# Appendix A. Vacancy transport parameters from accumulation at a blocking end

## A.1 Model and data

A bamboo aluminium stripe is modelled as the half-line $x\ge 0$, with a blocking end at $x=0$ and no internal sources or sinks of vacancies. The temperature $T$ and current density $j$ are uniform and constant. The vacancies have concentration $c(x,t)$, initially equal to $c_0$ everywhere, and one effective diffusivity $D$, independent of $x$ and $c$.

The electromigration force on a vacancy has magnitude $Ze\rho j$ and points toward the blocking end. Here $Z>0$ is the effective charge number, $e$ the elementary charge and $\rho$ the resistivity. The model contains no force from a stress gradient. The Einstein relation gives the drift speed

$$v=\frac{DZe\rho j}{k_BT}. \tag{A1}$$

The flux along $+x$ is $J=-D\,\partial_xc-vc$. Conservation of vacancies and the condition $J(0,t)=0$ give the Shatzkes–Lloyd problem

$$\partial_tc=D\,\partial_x^2c+v\,\partial_xc,\qquad \left(D\,\partial_xc+vc\right)_{x=0}=0, \tag{A2}$$

with $c\to c_0$ as $x\to\infty$. We take $D\propto\exp(-E/k_BT)$, and $Z$ and $\rho$ independent of temperature. The resistivity has the assumed value 5 × 10⁻⁸ Ω m.

Each run starts from the uniform state and yields two readings at time $t$: the supersaturation at the end, and the excess vacancy content expressed as a length,

$$S=\frac{c(0,t)}{c_0},\qquad W=\int_0^\infty\left(\frac{c}{c_0}-1\right)dx .$$

The following data were made for this exercise, so the parameters inferred from them belong to the model stripe.

| Run | $T$ (K) | $j$ (A/cm²) | $t$ (s) | $S$ | $W$ (µm) |
|---|---|---|---|---|---|
| 1 | 500 | 10⁶ | 2 | 1.29 | 1.10 |
| 2 | 500 | 2 × 10⁶ | 200 | 22.5 | 226 |
| 3 | 560 | 10⁶ | 200 | 21.5 | 462 |

The readings have independent errors, with relative standard deviations $\epsilon_S$ = 2 % and $\epsilon_W$ = 3 %. The values of $T$, $j$ and $t$ are taken as free of error. The problem is to find $D$, $Z$ and $E$, and from them the time needed to reach a prescribed supersaturation under other conditions.

## A.2 Forward solution

Introduce

$$\ell=\frac Dv,\qquad \xi=\frac x\ell,\qquad \tau=\frac{v^2t}{D},\qquad u=\frac c{c_0}.$$

Equation (A2) becomes $u_\tau=u_{\xi\xi}+u_\xi$, with $u_\xi+u=0$ at $\xi=0$ and $u=1$ at $\tau=0$. The Laplace transform in $\tau$, with variable $p>0$, has the bounded solution

$$\bar u=\frac1p+Ae^{-q\xi},\qquad q=\frac12+\sqrt{p+\frac14},$$

where $q(q-1)=p$. The boundary condition reads $(1-q)A+1/p=0$, so $A=q/p^2$.

The integral of $\bar u-1/p$ over $\xi$ is $A/q=1/p^2$, which is the transform of $\tau$. Hence

$$W=\ell\tau=vt. \tag{A3}$$

Since $S(0)=1$, the transform of $S'=dS/d\tau$ is

$$pA=\frac1{2p}+\frac1{\sqrt{p+1/4}}+\frac1{4p\sqrt{p+1/4}} .$$

Inversion term by term gives

$$S'(\tau)=\frac12\left(1+\operatorname{erf}\frac{\sqrt\tau}{2}\right)+\frac{e^{-\tau/4}}{\sqrt{\pi\tau}}, \tag{A4}$$

and integration from $\tau=0$ gives

$$S(\tau)=\left(1+\frac\tau2\right)\left(1+\operatorname{erf}\frac{\sqrt\tau}{2}\right)+\sqrt{\frac\tau\pi}\,e^{-\tau/4}. \tag{A5}$$

For small $\tau$, the error function and the last term each contribute $\sqrt{\tau/\pi}$ at leading order. For large $\tau$, write $S=2+\tau+R$, where

$$R=\sqrt{\frac\tau\pi}\,e^{-\tau/4}-\left(1+\frac\tau2\right)\operatorname{erfc}\frac{\sqrt\tau}{2}$$

tends to zero. The two limits are therefore

$$S\simeq1+2v\sqrt{\frac{t}{\pi D}}\quad(\tau\ll1),\qquad S\simeq2+\frac{v^2t}{D}\quad(\tau\gg1). \tag{A6}$$

## A.3 Inversion

By (A4), $S'>0$, and by (A6), $S$ grows without bound. Each reading $S>1$ thus determines one value of $\tau$, the root of (A5). Readings of $S$ at any number of times fix the combination $v^2/D$ and cannot separate $v$ from $D$. The reading of $W$ separates them, because (A3) gives $v=W/t$ and $\ell=W/\tau$. With $D=v\ell$ and (A1),

$$D=\frac{W^2}{t\tau},\qquad Z=\frac{k_BT\,\tau}{e\rho jW}. \tag{A7}$$

The data determine the product $Z\rho$. A different assumed resistivity rescales $Z$ in inverse proportion and leaves $D$ unchanged.

## A.4 Propagation of errors

All errors are propagated to first order. A change in the reading $S$ shifts the root by $\delta\ln\tau=\kappa\,\delta\ln S$, with $\kappa=S/(\tau S')$. Equations (A4) and (A5) give $\tau S'=S-1-\operatorname{erf}(\sqrt\tau/2)$, so

$$\kappa=\frac{S}{S-1-\operatorname{erf}(\sqrt\tau/2)}. \tag{A8}$$

The denominator is positive and smaller than $S$, so $\kappa>1$. By (A6), $\kappa$ diverges as $\sqrt{\pi/\tau}$ at short times and tends to 1 at long times.

The logarithmic differentials of (A7) are

$$\delta\ln D=2\,\delta\ln W-\kappa\,\delta\ln S,\qquad \delta\ln Z=-\delta\ln W+\kappa\,\delta\ln S .$$

For independent readings, the relative standard deviations $s_D$ and $s_Z$ and the correlation coefficient $r$ of the two estimates follow as

$$s_D^2=4\epsilon_W^2+\kappa^2\epsilon_S^2,\qquad s_Z^2=\epsilon_W^2+\kappa^2\epsilon_S^2,\qquad r=-\frac{2\epsilon_W^2+\kappa^2\epsilon_S^2}{s_Ds_Z}. \tag{A9}$$

Applied to each run, (A5) and (A7)–(A9) give:

| Run | $\tau$ | $\kappa$ | $D$ (µm²/s) | $s_D$ (%) | $Z$ | $s_Z$ (%) |
|---|---|---|---|---|---|---|
| 1 | 0.0539 | 8.08 | 11.2 | 17 | 4.22 | 16 |
| 2 | 20.5 | 1.10 | 12.5 | 6.4 | 3.91 | 3.7 |
| 3 | 19.5 | 1.10 | 54.7 | 6.4 | 4.07 | 3.7 |

Run 1 has the largest errors, and its variance in $D$ comes mainly from $S$. In runs 2 and 3 that variance comes mainly from $W$.

The plot below shows $S(\tau)$ from (A5) and its two limits (A6) on logarithmic axes, where the slope of the full solution is $1/\kappa$; the three readings are placed at their roots $\tau$ and so lie on that curve by construction. Run 1 falls on the flat part, near the short-time limit, where a relative error in $S$ is magnified by $\kappa$ = 8.08 in $\tau$. Runs 2 and 3 nearly coincide on the long-time branch $S\simeq2+\tau$, where the slope is close to 1 and the error is hardly magnified.

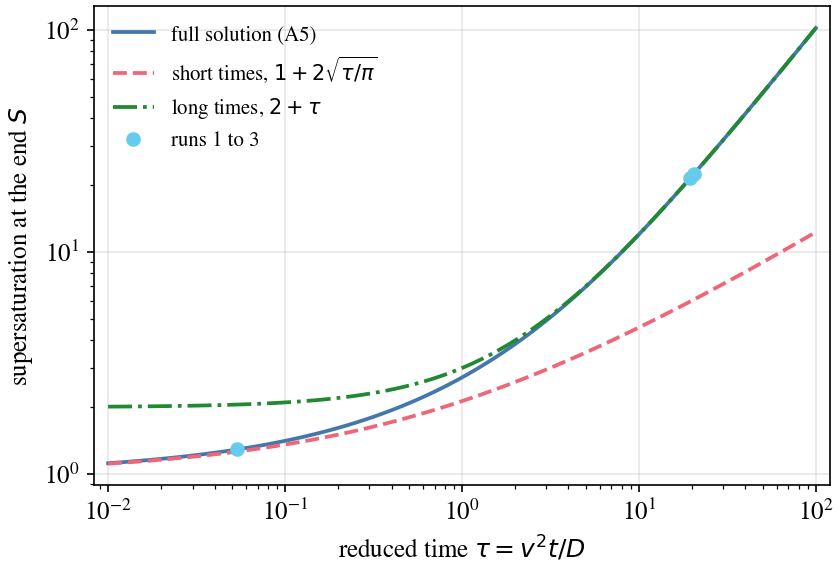

The model requires equal $D$ in runs 1 and 2, which share a temperature, and equal $Z$ in all runs. In units of the combined standard deviation, runs 1 and 2 differ by 0.56 in $\ln D$ and by 0.46 in $\ln Z$. Runs 2 and 3 differ by 0.79 in $\ln Z$. Each comparison is satisfied within one standard deviation.

The correlation enters any quantity built from both parameters. In the product $DZ^2$ the reading $W$ cancels, and $\delta\ln(DZ^2)=\kappa\,\delta\ln S$. For run 2, where $r$ = −0.96, the relative error of this product is 2.2 %. Treating $D$ and $Z$ as independent would give the larger value $(s_D^2+4s_Z^2)^{1/2}$ = 9.8 %.

## A.5 Activation energy

By (A1) and the definition of $\tau$, the quantity

$$g=\frac{\tau T^2}{t\,j^2}=D\left(\frac{Ze\rho}{k_B}\right)^2 \tag{A10}$$

is proportional to $\exp(-E/k_BT)$. It is obtained from $S$ without using $W$ or $\rho$, and its relative error is $\kappa\epsilon_S$. We use the two long runs, labelled by subscripts, and put $\Delta=1/T_2-1/T_3$. Then

$$E=\frac{k_B}{\Delta}\ln\frac{g_3}{g_2},\qquad \sigma_E=\frac{k_B\epsilon_S}{\Delta}\sqrt{\kappa_2^2+\kappa_3^2}, \tag{A11}$$

which gives $E$ = 0.629 ± 0.013 eV.

The diffusivities give a second estimate, $(k_B/\Delta)\ln(D_3/D_2)$ = 0.595 eV. Its standard deviation, $(k_B/\Delta)(s_{D,2}^2+s_{D,3}^2)^{1/2}$ = 0.036 eV, is larger because the errors of $W$ enter. By (A10), the first estimate exceeds the second by $(2k_B/\Delta)\ln(Z_3/Z_2)$, so comparing them repeats the test of equal $Z$.

Omitting the factor $T^2$ from $g$ would lower the inferred energy by $(2k_B/\Delta)\ln(T_3/T_2)$ = 0.091 eV, which is 7.3 times $\sigma_E$.

## A.6 Time to a fixed supersaturation

Let $S_*>1$ be a threshold independent of $T$ and $j$, and let $\tau_*$ be the corresponding root of (A5). The threshold is reached at

$$t_*=\tau_*\frac{D}{v^2}=\frac{\tau_*}{D}\left(\frac{k_BT}{Ze\rho j}\right)^2=\frac{\tau_*T^2}{g\,j^2}. \tag{A12}$$

Thus $t_*\propto T^2/(Dj^2)$ for every such threshold. For a large threshold, (A6) reduces the prefactor to $\tau_*\simeq S_*-2$. At the assumed value $S_*$ = 30, the root exceeds $S_*-2$ by $-R$ = 2.0 × 10⁻⁵.

Since $\ln g$ is linear in $1/T$, its value at another temperature $T_u$ is given by

$$\ln g_u=(1+w)\ln g_2-w\ln g_3,\qquad w=\frac{1/T_u-1/T_2}{\Delta}.$$

The errors of $g_2$ and $g_3$ are independent. With $S_*$ fixed, the relative standard deviation of $t_*$ is therefore

$$s_t=\epsilon_S\sqrt{(1+w)^2\kappa_2^2+w^2\kappa_3^2}. \tag{A13}$$

For $T_u$ = 400 K and a current density of 5 × 10⁵ A/cm², the extrapolation weight is $w$ = 2.33. The model stripe then reaches the threshold at $t_*$ = 1.07 × 10⁵ s, with a relative standard deviation of 8.9 %.